# Resistance rise and rupture of a dissolving conical filament: solution key

**Premises and conventions for all problems.** A metal filament joins two electrodes through an insulating oxide. It is a truncated cone of length $L$ whose axis $z$ runs from the narrow end at $z=0$, with radius $r_1$, to the wide end at $z=L$, with radius $r_2>r_1>0$. Its resistivity $\rho$ is uniform and constant in time. The oxide carries no current, and contact resistances are zero. The speed $v>0$ is the rate at which the radius decreases at fixed $z$; it is the same at every $z$ and at every time. The electrodes cover the end faces, so the length stays $L$ until rupture. The cone is slender, $(r_2-r_1)/L\ll 1$, and the current density is taken as axial and uniform over each cross-section. Problem 7 replaces this last premise by a full solution of the current flow.

## Problem 1. The intact cone

Find the resistance $R_0$ of the cone before dissolution starts.

**Solution.** The radius grows linearly along the axis:

$$r(z)=r_1+\frac{r_2-r_1}{L}\,z .$$

A slice of thickness $dz$ has area $\pi r^2$ and resistance $\rho\,dz/(\pi r^2)$. The slices are in series. With $dz=L\,dr/(r_2-r_1)$ their sum is

$$R_0=\frac{\rho L}{\pi(r_2-r_1)}\int_{r_1}^{r_2}\frac{dr}{r^2}
=\frac{\rho L}{\pi(r_2-r_1)}\left(\frac1{r_1}-\frac1{r_2}\right)
=\frac{\rho L}{\pi r_1r_2}.$$

The cone therefore has the resistance of a cylinder of the same length whose radius is the geometric mean $\sqrt{r_1r_2}$.

## Problem 2. Where the resistance sits

Find the position $z_{1/2}$ that divides the cone into two parts of equal resistance.

**Solution.** The part between $0$ and $z$ is itself a truncated cone, with end radii $r_1$ and $r(z)$. By Problem 1 its resistance is $\rho z/(\pi r_1 r(z))$. Setting this equal to $R_0/2$ gives

$$\frac{z}{r(z)}=\frac{L}{2r_2}
\quad\Rightarrow\quad 2r_2z=Lr_1+(r_2-r_1)z
\quad\Rightarrow\quad z_{1/2}=\frac{r_1}{r_1+r_2}\,L .$$

Since $r_1<r_2$, this point lies in the narrow half of the filament.

## Problem 3. The cone during dissolution

Find the resistance $R(t)$ while the filament is unbroken.

**Solution.** After a time $t$ each radius has decreased by $vt$:

$$r(z,t)=r_1-vt+\frac{r_2-r_1}{L}\,z .$$

This is again a truncated cone. Its slope and length are unchanged, and its end radii are $r_1-vt$ and $r_2-vt$. As long as both are positive, Problem 1 applies with these radii:

$$\boxed{R(t)=\frac{\rho L}{\pi\,(r_1-vt)(r_2-vt)}}$$

The half-resistance point follows from Problem 2 by the same replacement:

$$z_{1/2}(t)=\frac{r_1-vt}{r_1+r_2-2vt}\,L .$$

Its derivative has the sign of $-v(r_1+r_2-2vt)+2v(r_1-vt)=-v(r_2-r_1)<0$. The point moves towards the narrow end as the filament dissolves.

## Problem 4. Place and time of rupture

(a) Find where and when the filament breaks. (b) Show that dissolving the equivalent cylinder of Problem 1 gives a wrong time. (c) Find the length of the gap after rupture.

**Solution.** (a) At any time $r(z,t)$ increases with $z$, so its smallest value is $r_1-vt$, at $z=0$. This value reaches zero first, at

$$\boxed{t_r=\frac{r_1}{v},\qquad z=0 .}$$

At that moment the radius elsewhere is $(r_2-r_1)z/L>0$, so the break occurs at the narrow end alone. The wide radius $r_2$ does not enter $t_r$, provided that $r_2>r_1$.

(b) A cylinder of initial radius $\sqrt{r_1r_2}$ would vanish at $\sqrt{r_1r_2}/v$, which is later than $r_1/v$. The equivalence holds for the initial resistance, but the product $(r_1-vt)(r_2-vt)$ differs from $(\sqrt{r_1r_2}-vt)^2$. The difference of the two is

$$(r_1-vt)(r_2-vt)-(\sqrt{r_1r_2}-vt)^2=-vt\,(\sqrt{r_2}-\sqrt{r_1})^2<0 .$$

(c) Let the radial dissolution continue at the same speed. For $r_1\le vt\le r_2$ the remaining metal begins where $r(z,t)=0$. The gap length is

$$G(t)=\frac{vt-r_1}{r_2-r_1}\,L,\qquad \frac{dG}{dt}=\frac{vL}{r_2-r_1}.$$

For a slender cone the tip retreats along the axis faster than the radius shrinks, since $L>r_2-r_1$.

## Problem 5. The shape of the rise

Write the resistance rise in reduced form, bound it, and find its behaviour just before rupture.

**Solution.** Let $\tau=t/t_r$ and $k=r_1/r_2$, with $0<k<1$. Then $r_1-vt=r_1(1-\tau)$ and $r_2-vt=r_2(1-k\tau)$, so

$$\frac{R(t)}{R_0}=\frac{1}{(1-\tau)(1-k\tau)} .$$

The relative rise depends on $\tau$ and $k$; resistivity and length have cancelled. For $0<\tau<1$ we have $1-\tau<1-k\tau<1$, and hence

$$\frac1{1-\tau}<\frac{R(t)}{R_0}<\frac1{(1-\tau)^2}.$$

The upper bound is the law of a cylinder, $k=1$.

As $t\to t_r$ from below, $r_1-vt=v(t_r-t)$ and $r_2-vt\to r_2-r_1$. This gives

$$R(t)\to\frac{\rho L}{\pi v\,(r_2-r_1)}\;\frac1{t_r-t}.$$

A cone diverges with the first power of the remaining time, a cylinder with the second. The wide radius affects the height of the curve but leaves its pole in place.

The reduced time $\tau$ runs from 0 to just below rupture in the figure, which shows $R(t)/R_0$ on a logarithmic scale for a cone with fixed $k=1/2$, together with the two bounds. All three curves start at 1 and climb steeply towards $\tau=1$, with the cone between the bounds. Close to rupture the cone keeps an almost constant distance from the lower bound, while the cylinder pulls away from both.

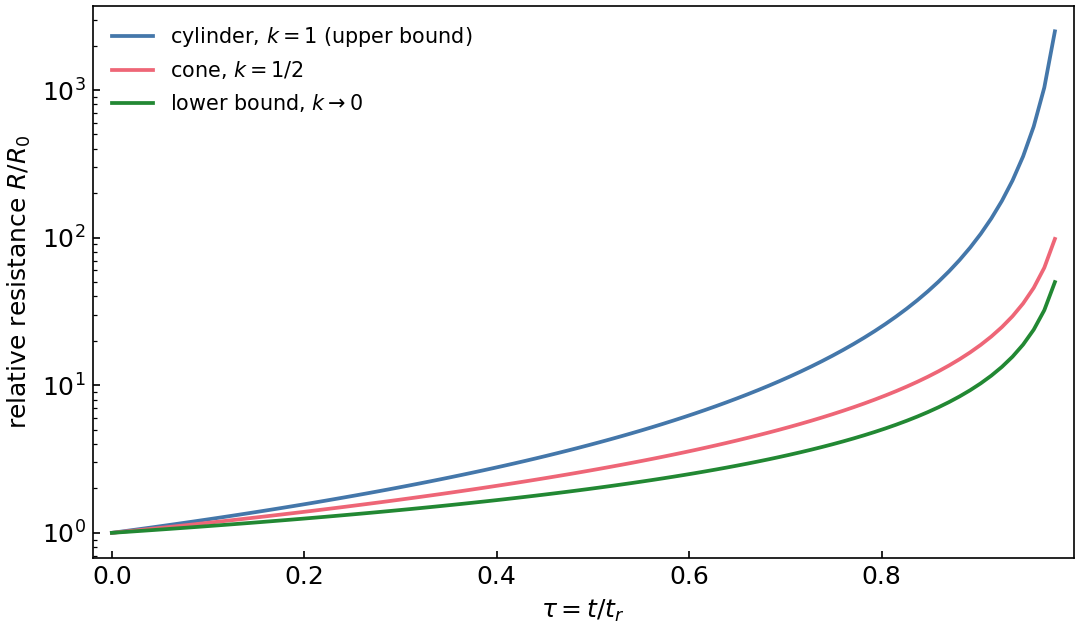

## Problem 6. Time to reach a chosen resistance

Find the time $t_m$ at which the resistance has grown to $m$ times its initial value, with $m>1$.

**Solution.** The reduced law gives $(1-\tau)(1-k\tau)=1/m$, or

$$k\tau^2-(1+k)\tau+1-\frac1m=0 .$$

The left side is positive at $\tau=0$ and equals $-1/m$ at $\tau=1$. The smaller root thus lies between 0 and 1, and the larger one lies beyond rupture. With $(1+k)^2-4k=(1-k)^2$ the smaller root is

$$\frac{t_m}{t_r}=\frac{1+k-\sqrt{(1-k)^2+4k/m}}{2k}.$$

For $m\to\infty$ the square root tends to $1-k$ and $t_m\to t_r$, as Problem 4 requires.

## Problem 7. A test of slenderness

Let the end faces be spherical caps, centred on the apex of the extended cone and passing through the end rims. Let them be equipotentials. Find the resistance without assuming axial flow, and compare it with Problem 3.

**Solution.** The half-angle $\theta$ obeys $\tan\theta=(r_2-r_1)/L$, where $L$ is the axial distance between the rims. At distance $s$ from the apex, take a radial current density

$$j=\frac{I}{\Omega s^2},\qquad \Omega=2\pi(1-\cos\theta).$$

It is free of divergence and curl between the caps, runs parallel to the insulating side wall and meets the caps at right angles. It therefore solves the conduction problem, whose solution is unique for a given total current $I$.

With $a=r_1-vt$ and $b=r_2-vt$, the caps lie at $s=a/\sin\theta$ and $s=b/\sin\theta$. Integrating $\rho j/I$ between them gives

$$R_{\rm cap}=\frac{\rho\sin\theta}{2\pi(1-\cos\theta)}\left(\frac1a-\frac1b\right).$$

Now $b-a=L\tan\theta$ and $\sin\theta/(1-\cos\theta)=1/\tan(\theta/2)$, so

$$R_{\rm cap}=\frac{\rho L}{\pi ab}\;\frac{\tan\theta}{2\tan(\theta/2)}
=\frac{R(t)}{1-\tan^2(\theta/2)} .$$

The correction factor tends to 1 as $\theta\to0$. Dissolution leaves $\theta$ unchanged, so the factor is constant in time. It alters neither the relative rise nor the rupture time.

## Problem 8. Copper cone in tantalum oxide

A model copper filament in a Ta$_2$O$_5$ cell has $r_1$ = 4 nm, $r_2$ = 8 nm and $L$ = 30 nm. Its resistivity without surface scattering is assumed to be 20 Ω nm. Surface scattering raises this by a factor of 10, taken as the same at all radii. The radial dissolution speed is assumed to be 0.02 nm/ns.

(a) Find the initial resistance and the rupture time. (b) Tabulate the rise. (c) Find when the resistance has grown by a factor of 4. (d) Repeat the rupture time and the last relative rise of the table for a wide radius of 12 nm. (e) Find the gap at 250 ns. (f) Evaluate the correction of Problem 7 for the original cone.

**Solution.** (a) The raised resistivity is $\rho$ = 200 Ω nm. Problem 1 gives $R_0$ = 59.7 Ω. Problem 4 gives

$t_r=r_1/v$ = 200 ns, with the break at the narrow end.

The equivalent cylinder would have given 283 ns. The tenfold resistivity multiplies $R(t)$ by ten at every moment before rupture and leaves $t_r$ unchanged.

(b) Problems 2, 3 and 5 give:

| $t$ (ns) | narrow radius (nm) | $R$ (Ω) | $R/R_0$ | $z_{1/2}$ (nm) |
|---|---|---|---|---|
| 0 | 4 | 59.7 | 1 | 10 |
| 50 | 3 | 90.9 | 1.52 | 9 |
| 100 | 2 | 159 | 2.67 | 7.50 |
| 150 | 1 | 382 | 6.40 | 5 |

The last column shows the resistance gathering at the end where the filament will break.

(c) Here $k$ = 0.500. Problem 6 gives $t_m$ = 127 ns, when the narrow radius is 1.46 nm.

(d) The rupture time remains 200 ns, since $r_1$ and $v$ are unchanged. At 150 ns the relative rise is 5.33, compared with 6.40 for the original cone. The wider base lowers the relative rise without delaying the break.

(e) At 250 ns the value $vt$ = 5 nm lies between $r_1$ and $r_2$, so the gap formula applies. It gives $G$ = 7.50 nm, and the tip retreats at 0.150 nm/ns.

(f) The factor $1/(1-\tan^2(\theta/2))$ exceeds 1 by 0.442 percent. For cap-shaped ends, every resistance in the table rises by this fraction, and the rupture time stays at $r_1/v$.

These values belong to the model cone with its assumed resistivity and dissolution speed.